# Resolving $^{48}\mathrm{Ti}^+$ from intense $^{32}\mathrm{S}^{16}\mathrm{O}^+$: a wrong attempt and its repair

My first attempt below is wrong. It takes the resolving power $m/\Delta m$ as sufficient to separate two ions whatever their intensity ratio, and so it accepts a setting at which nearly all of the "titanium" reading comes from sulphur oxide ions.

## Premises and notation

I want to determine titanium in sulphuric acid from the signal of $^{48}\mathrm{Ti}^+$. My model spectrum contains two ions, the analyte $^{48}\mathrm{Ti}^+$ and the interference $^{32}\mathrm{S}^{16}\mathrm{O}^+$. Both are singly charged, so I label the axis by a mass $\mu$.

I take the atomic masses as given: 47.947941 u for $^{48}\mathrm{Ti}$, 31.972071 u for $^{32}\mathrm{S}$ and 15.994915 u for $^{16}\mathrm{O}$. For the mass of an ion I use the sum of its atomic masses less one electron mass, leaving out the mass equivalents of bond and ionisation energies. The analyte then lies at $m$ = 47.94739 u and the interference at $m+\Delta m$ = 47.96644 u. The electron mass cancels in the separation, which is $\Delta m$ = 0.019045 u.

The model has four premises.

1. **Shape.** Both peaks are Gaussian at every distance from their centres and have the same full width at half maximum $w$. The resolving power is defined with this width, $R_p=m/w$.
2. **Addition.** The detector is linear, the two signals add, and there is no other background. All signals are mean count rates, without counting noise.
3. **Heights.** The analyte peak has height $A$ and the interference has height $I$. Their ratio is $Q=I/A$. A change of $R_p$ multiplies both heights by the same factor, so $Q$ does not depend on $R_p$.
4. **Reading.** I read the signal at the analyte centre $\mu=m$ and subtract nothing. I convert it to an amount of titanium with a sulphur-free standard, read at the same $R_p$ and having the same response per amount of titanium.

A peak of unit height, at a distance $u$ from its centre, has the value

$$g(u)=\exp\left(-4\ln 2\,\frac{u^2}{w^2}\right)=2^{-4u^2/w^2}. \tag{1}$$

The factor $4\ln 2$ makes $g(\pm w/2)=1/2$, as the definition of $w$ requires. The spectrum is

$$S(\mu)=A\,g(\mu-m)+I\,g(\mu-m-\Delta m). \tag{2}$$

I define the relative bias as

$$b=\frac{S(m)-A}{A}, \tag{3}$$

so that by premise 4 the reported amount of titanium is $1+b$ times the true amount. My target is $b\le\varepsilon$ with $\varepsilon$ = 0.01. Two abbreviations will serve throughout:

$$R_0=\frac{m}{\Delta m},\qquad s=\frac{\Delta m}{w}=\frac{R_p}{R_0}. \tag{4}$$

Thus $s$ is the separation of the peaks counted in full widths.

For the intensities I assume a ratio $Q$ = 10000 and, at $R_p=R_0$, an assumed analyte height $A$ = 100 counts per second. The interference is then $I$ = 1.00 × 10⁶ counts per second high. Unless I state otherwise, the biases and required resolving powers below belong to this model with these assumed intensities.

## The wrong attempt

**This argument contains a false step, and its answer is wrong.**

**Line 1.** The masses give $R_0=m/\Delta m$ = 2518.

**Line 2.** I set $R_p=R_0$. The width of either peak is then $w=m/R_0=\Delta m$.

**Line 3.** The titanium peak is above half its height between $m-\Delta m/2$ and $m+\Delta m/2$. The sulphur oxide peak is above half its height between $m+\Delta m/2$ and $m+3\Delta m/2$. These intervals meet at the midpoint and do not overlap, and neither depends on the height of its peak.

**Line 4.** The peaks are therefore separated whatever their heights, and the signal at the titanium centre is titanium alone: $S(m)=A$.

**Line 5.** By (3) the bias is zero, and the target is met.

**Wrong answer:** a resolving power of 2518 suffices for any $Q$, and at that setting I shall read 100 counts per second at the titanium mass.

## The symptom

The first warning is that my answer contains neither $Q$ nor $\varepsilon$. In (2), the signal at $\mu=m$ is linear in $I$ with the coefficient $g(\Delta m)$, and a Gaussian is positive at every finite distance. At fixed $R_p$ I can therefore make the bias as large as I please by raising $I$. No resolving power chosen without regard to $Q$ can hold the bias below $\varepsilon$ for all $Q$.

The decisive symptom appears when I scan the model spectrum across the titanium mass at $R_p=R_0$: **there is no titanium peak.**

### The two flanks disagree

An isolated peak gives equal signals at $m+w/2$ and $m-w/2$. With $w=\Delta m$, the upper point is half a width from the interference centre, where $g=1/2$. The lower point is three half-widths from it, where $g=2^{-9}$. The analyte contributes $A/2$ at both points, so

$$\frac{S(m+w/2)}{S(m-w/2)}=\frac{A/2+I/2}{A/2+2^{-9}I}=\frac{1+Q}{1+2^{-8}Q}. \tag{5}$$

For my assumed $Q$ this ratio is 250, where an isolated titanium peak would give 1. I am taking my reading on a rising slope.

### The spectrum has a single maximum

To see whether a small maximum survives on that slope, I put $x=(\mu-m)/\Delta m$ and $a=4s^2\ln 2$. The analyte is at $x=0$, the interference is at $x=1$, and

$$\frac{S}{A}=\exp(-ax^2)+Q\exp\left[-a(1-x)^2\right].$$

The sum rises for $x\le 0$ and falls for $x\ge 1$, so every stationary point lies between the centres. There the derivative can be written as

$$\frac{d}{dx}\frac{S}{A}=2a(1-x)\exp\left[-a(1-x)^2\right]\left\{Q-\exp F(x)\right\},$$

$$F(x)=\ln\frac{x}{1-x}+a(1-2x).$$

The stationary points are the solutions of $F(x)=\ln Q$. The function $F$ runs from $-\infty$ at $x=0$ to $+\infty$ at $x=1$, and its derivative is

$$F'(x)=\frac{1}{x(1-x)}-2a.$$

Since $x(1-x)\le 1/4$, the function is increasing for $a\le 2$, and the spectrum then has one maximum. For $a>2$ I define $t=\sqrt{1-2/a}$. Now $F$ has a local maximum at $x=(1-t)/2$ and a local minimum at $x=(1+t)/2$, with the values $\ln Q_c$ and $-\ln Q_c$, where

$$\ln Q_c=at-\ln\frac{1+t}{1-t}. \tag{6}$$

Two maxima with a valley between them need three solutions of $F(x)=\ln Q$, which exist when $1/Q_c<Q<Q_c$. For $Q>Q_c$ there is one solution, and it lies beyond $x=(1+t)/2$, on the side of the interference.

At $R_p=R_0$ I have $a=4\ln 2$, and (6) gives $Q_c$ = 1.34. Two equal peaks do show a valley at this setting, but the titanium maximum disappears once the interference is 1.34 times as high as the analyte. My assumed ratio of 10000 is far beyond that limit.

### A spike would not have warned me

If I add titanium that contributes a height $A_s$ and leave $I$ unchanged, (2) says that the reading at $\mu=m$ rises by $A_s$. The spike is recovered in full, however large the interference. Extrapolating the readings to zero signal, as in standard addition, returns $S(m)$ as the original analyte height, with the interference included. The test that does respond is a titanium-free acid blank: Line 4 predicts no signal for it, whereas (2) predicts $I\,g(\Delta m)$, in proportion to the sulphur oxide peak.

## The faulty line

Lines 1 to 3 are correct, and Line 5 follows from Line 4. **The fault is in Line 4.** It treats the half-maximum point as the end of a peak. At $R_p=R_0$ the titanium centre is one full width from the interference centre, and (1) gives

$$g(w)=2^{-4}=\frac{1}{16}.$$

Line 4 should have read

$$S(m)=A+\frac{I}{16},\qquad b=\frac{Q}{16}\qquad\text{at }R_p=R_0. \tag{7}$$

The intervals in Line 3 are independent of the heights because each peak is measured there against its own height. The bias measures the interference against the height of the analyte, and that change of reference brings in the factor $Q$. I needed the distance at which the interference has fallen to $\varepsilon A$, which is the fraction $\varepsilon/Q$ of its own height. I used the distance at which it has fallen to one half.

By (7), the choice $R_p=R_0$ meets the target when $Q\le 16\varepsilon$ and misses it otherwise. For my tolerance the limit is $Q$ = 0.160, so the interference would have to be weaker than the analyte. Even two equal peaks give a bias of 6.25%.

## The mended derivation

I keep both terms of (2) and leave the resolving power open. At the analyte centre,

$$S(m)=A+I\exp\left(-4\ln 2\,\frac{\Delta m^2}{w^2}\right).$$

Inserting this in (3) and using $w=m/R_p$ gives

$$b=Q\exp\left[-4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\right]=Q\,2^{-4s^2}. \tag{8}$$

The bias is positive, is smaller than $Q$, and falls steadily as $R_p$ rises. If $Q\le\varepsilon$, the target is met at any resolving power. For $Q>\varepsilon$ I divide the condition $b\le\varepsilon$ by $Q$ and take logarithms:

$$-4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\le\ln\frac{\varepsilon}{Q}.$$

Multiplying by $-1$ reverses the inequality and makes both sides positive:

$$4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\ge\ln\frac{Q}{\varepsilon}.$$

The positive square root is the mended result:

$$\boxed{R_p\ge R_{\mathrm{req}}=\frac{m}{\Delta m}\sqrt{\frac{\ln(Q/\varepsilon)}{4\ln 2}},\qquad Q>\varepsilon.} \tag{9}$$

Under premises 1 to 4 this condition is necessary and sufficient for $b\le\varepsilon$, and equality in (9) gives $b=\varepsilon$. It holds for Gaussian peaks of a common width that add linearly, with an uncorrected reading at the analyte centre. The Gaussian form is used at a distance $\Delta m$ from the interference centre, where at $R_p=R_{\mathrm{req}}$ that peak has fallen to $\varepsilon/Q$ of its height.

With logarithms to base 2 the same result reads

$$\frac{R_{\mathrm{req}}}{R_0}=\frac12\sqrt{\log_2\frac{Q}{\varepsilon}}.$$

The right-hand side is the factor that the wrong attempt replaced by 1. It equals 1 at $Q/\varepsilon=16$, in agreement with (7), and it grows without bound as $Q$ rises, as the linearity of (2) demanded.

I can relax the common width of premise 1 by giving each peak a width equal to its own mass divided by $R_p$. The analyte contributes $A$ at its centre whatever its width, so the width that enters (8) is that of the interference, $(m+\Delta m)/R_p$. The prefactor in (9) becomes $(m+\Delta m)/\Delta m$, which raises the requirement by the fraction $\Delta m/m$ = 3.97 × 10⁻⁴. I keep the common width in what follows.

## The size of the error for titanium in sulphuric acid

### In the resolving power

With my assumed ratio and my tolerance, the interference must fall to $\varepsilon/Q$ = 1.00 × 10⁻⁶ of its height at the titanium centre. Then $\ln(Q/\varepsilon)$ = 13.82, the square root in (9) is 2.232, and

> $R_{\mathrm{req}}$ = 5620, against the wrong answer of 2518.

The wrong attempt supplies 44.8% of the resolving power needed. It allows peaks 0.0190 u wide, where the target requires a width of at most 0.00853 u.

At $R_p=R_{\mathrm{req}}$ the parameter $a$ equals $\ln(Q/\varepsilon)$, and (6) gives $Q_c$ = 1.38 × 10⁴. This exceeds my assumed $Q$, so at the mended setting the titanium has a maximum of its own again.

### In the reported titanium

At $R_p=R_0$ the interference contributes $I/16$ = 62500 counts per second at the titanium centre. The reading is 62600 counts per second, where I had predicted 100. The bias is $b$ = 625, so I would report 626 times the true amount of titanium. Titanium makes up 0.160% of that reading, and the bias is 62500 times my tolerance.

A shortfall by a factor of 2.23 in resolving power produces so large an error because $R_p$ enters (8) squared and in an exponent. The table follows (8) at the assumed $Q$.

| $R_p$ | Separation in widths, $s$ | Tail fraction $2^{-4s^2}$ | Bias $b$ | Target met |
|---|---|---|---|---|
| 2518 (wrong answer) | 1 | 1/16 | 625 | no |
| 3000 | 1.19 | 0.0195 | 195 | no |
| 4000 | 1.59 | 9.13 × 10⁻⁴ | 9.13 | no |
| 5000 | 1.99 | 1.78 × 10⁻⁵ | 0.178 | no |
| 5620 (mended answer) | 2.23 | 1.00 × 10⁻⁶ | 0.0100 | at the limit |
| 6000 | 2.38 | 1.45 × 10⁻⁷ | 0.00145 | yes |

The table gives me one more test for the fault. For an interference-free sample, the amount reported against the standard is independent of $R_p$. Here, raising the resolving power from 2518 to 4000 lowers the reported titanium by a factor of 61.8, with no change in the sample.

Differentiating (8) shows how closely the mended setting has to be held:

$$\frac{d\ln b}{d\ln R_p}=-8s^2\ln 2=-2\ln\frac{Q}{b}.$$

At $R_{\mathrm{req}}$ this slope is −27.6. By (8), a resolving power that falls 5% short of $R_{\mathrm{req}}$ raises the bias from 1% to 3.85%.

### At other intensity ratios

Keeping the masses and the tolerance, I evaluate (7) and (9) for several assumed ratios.

| $Q$ | Bias at $R_p=R_0$ | $R_{\mathrm{req}}/R_0$ | $R_{\mathrm{req}}$ |
|---|---|---|---|
| 1 | 0.0625 | 1.29 | 3240 |
| 100 | 6.25 | 1.82 | 4590 |
| 10000 | 625 | 2.23 | 5620 |
| 1000000 | 62500 | 2.58 | 6490 |

The bias at the wrong setting grows in proportion to $Q$, while the square of the required resolving power grows linearly in $\ln Q$. Each factor of ten in $Q$ adds $\ln 10/(4\ln 2)$ = 0.830 to $(R_{\mathrm{req}}/R_0)^2$. From the first row to the last, the bias at $R_0$ rises by a factor of 1.00 × 10⁶ and the required resolving power by a factor of 2.

### If I try to keep the wrong setting

A dilution that scales $A$ and $I$ by a common factor leaves $Q$ unchanged, and by (8) it leaves the bias unchanged too.

Subtracting a titanium-free blank goes beyond premise 4, but I can find what it would demand. If the sulphur oxide height in the blank is $(1-f)I$, the difference of the two readings is $A+fI\,g(\Delta m)$, and the remaining bias is $fb$. At $R_p=R_0$ the target then requires

$$|f|\le\frac{16\,\varepsilon}{Q}.$$

The sulphur oxide signals of blank and sample would have to agree to a fraction 1.60 × 10⁻⁵ of their size.

## Reading away from the centre

Condition (9) is for a reading at $\mu=m$. If I read both sample and standard at $m+u$, the bias is the ratio of the two terms of (2) at that point:

$$b(u)=Q\,\frac{g(u-\Delta m)}{g(u)}=Q\exp\left[-4s^2\ln 2\left(1-\frac{2u}{\Delta m}\right)\right]. \tag{10}$$

For $u<\Delta m/2$, the steps that led to (9) now give

$$R_p\ge\frac{R_{\mathrm{req}}}{\sqrt{1-2u/\Delta m}}.$$

For $u\ge\Delta m/2$, equation (10) gives $b(u)\ge Q$, and no resolving power meets the target when $Q>\varepsilon$. With an assumed offset of 0.001 u towards the interference, the bias at $R_{\mathrm{req}}$ is 4.27%, and the requirement rises to 5940.

If I instead integrate sample and standard over a window symmetric about $m$, the bias is the average of $b(u)$ with the weight $g(u)$. By (10), $b(u)$ equals the centre bias $b$ times $\exp(8\ln 2\,u\,\Delta m/w^2)$. The weight is even in $u$, so pairing $u$ with $-u$ turns this exponential into a hyperbolic cosine, which exceeds 1 for $u\ne 0$. A symmetric window therefore has a larger bias than the centre reading, and for such a window (9) is necessary but not sufficient.

For the window from $m-w/2$ to $m+w/2$, the substitution $z=2\sqrt{\ln 2}\,u/w$ turns both integrals into error functions:

$$b_{\mathrm{win}}=Q\,\frac{\int_{-w/2}^{w/2}g(u-\Delta m)\,du}{\int_{-w/2}^{w/2}g(u)\,du}=Q\,\frac{\operatorname{erfc}\left[(2s-1)\sqrt{\ln 2}\right]-\operatorname{erfc}\left[(2s+1)\sqrt{\ln 2}\right]}{2\operatorname{erf}\sqrt{\ln 2}}.$$

At $R_{\mathrm{req}}$ this bias is 29.7%. Solving $b_{\mathrm{win}}=\varepsilon$ numerically gives $s$ = 2.54. For my assumed intensity ratio I therefore need a resolving power of 5620 for a reading at the titanium centre and 6399 for a window one full width wide, both more than twice $m/\Delta m$.

All three curves of bias against resolving power, drawn for $Q$ = 10000, are still more than four orders of magnitude above my tolerance $\varepsilon$ = 0.01 at the wrong setting $R_0$. They fall ever more steeply on the logarithmic axis, and the centre reading is the first to reach $\varepsilon$, at $R_{\mathrm{req}}$. The reading displaced by 0.001 u towards the interference follows at 5940, and the window one full width wide at 6399.

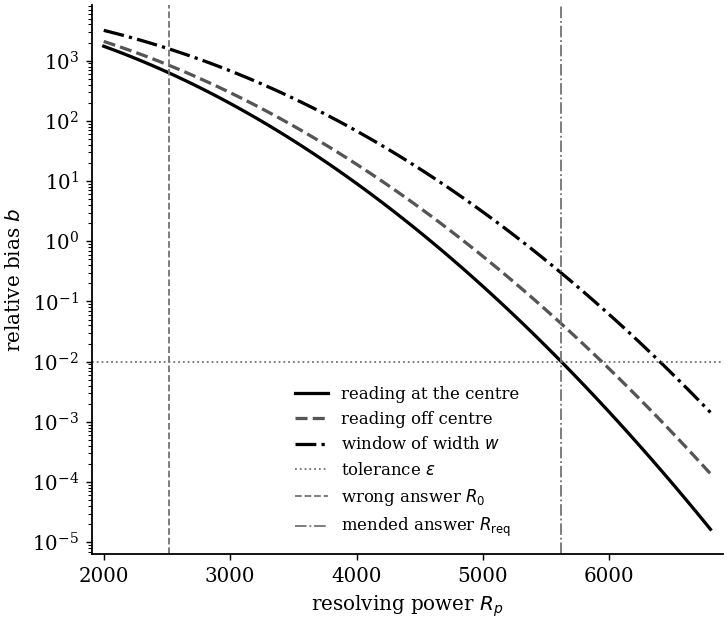

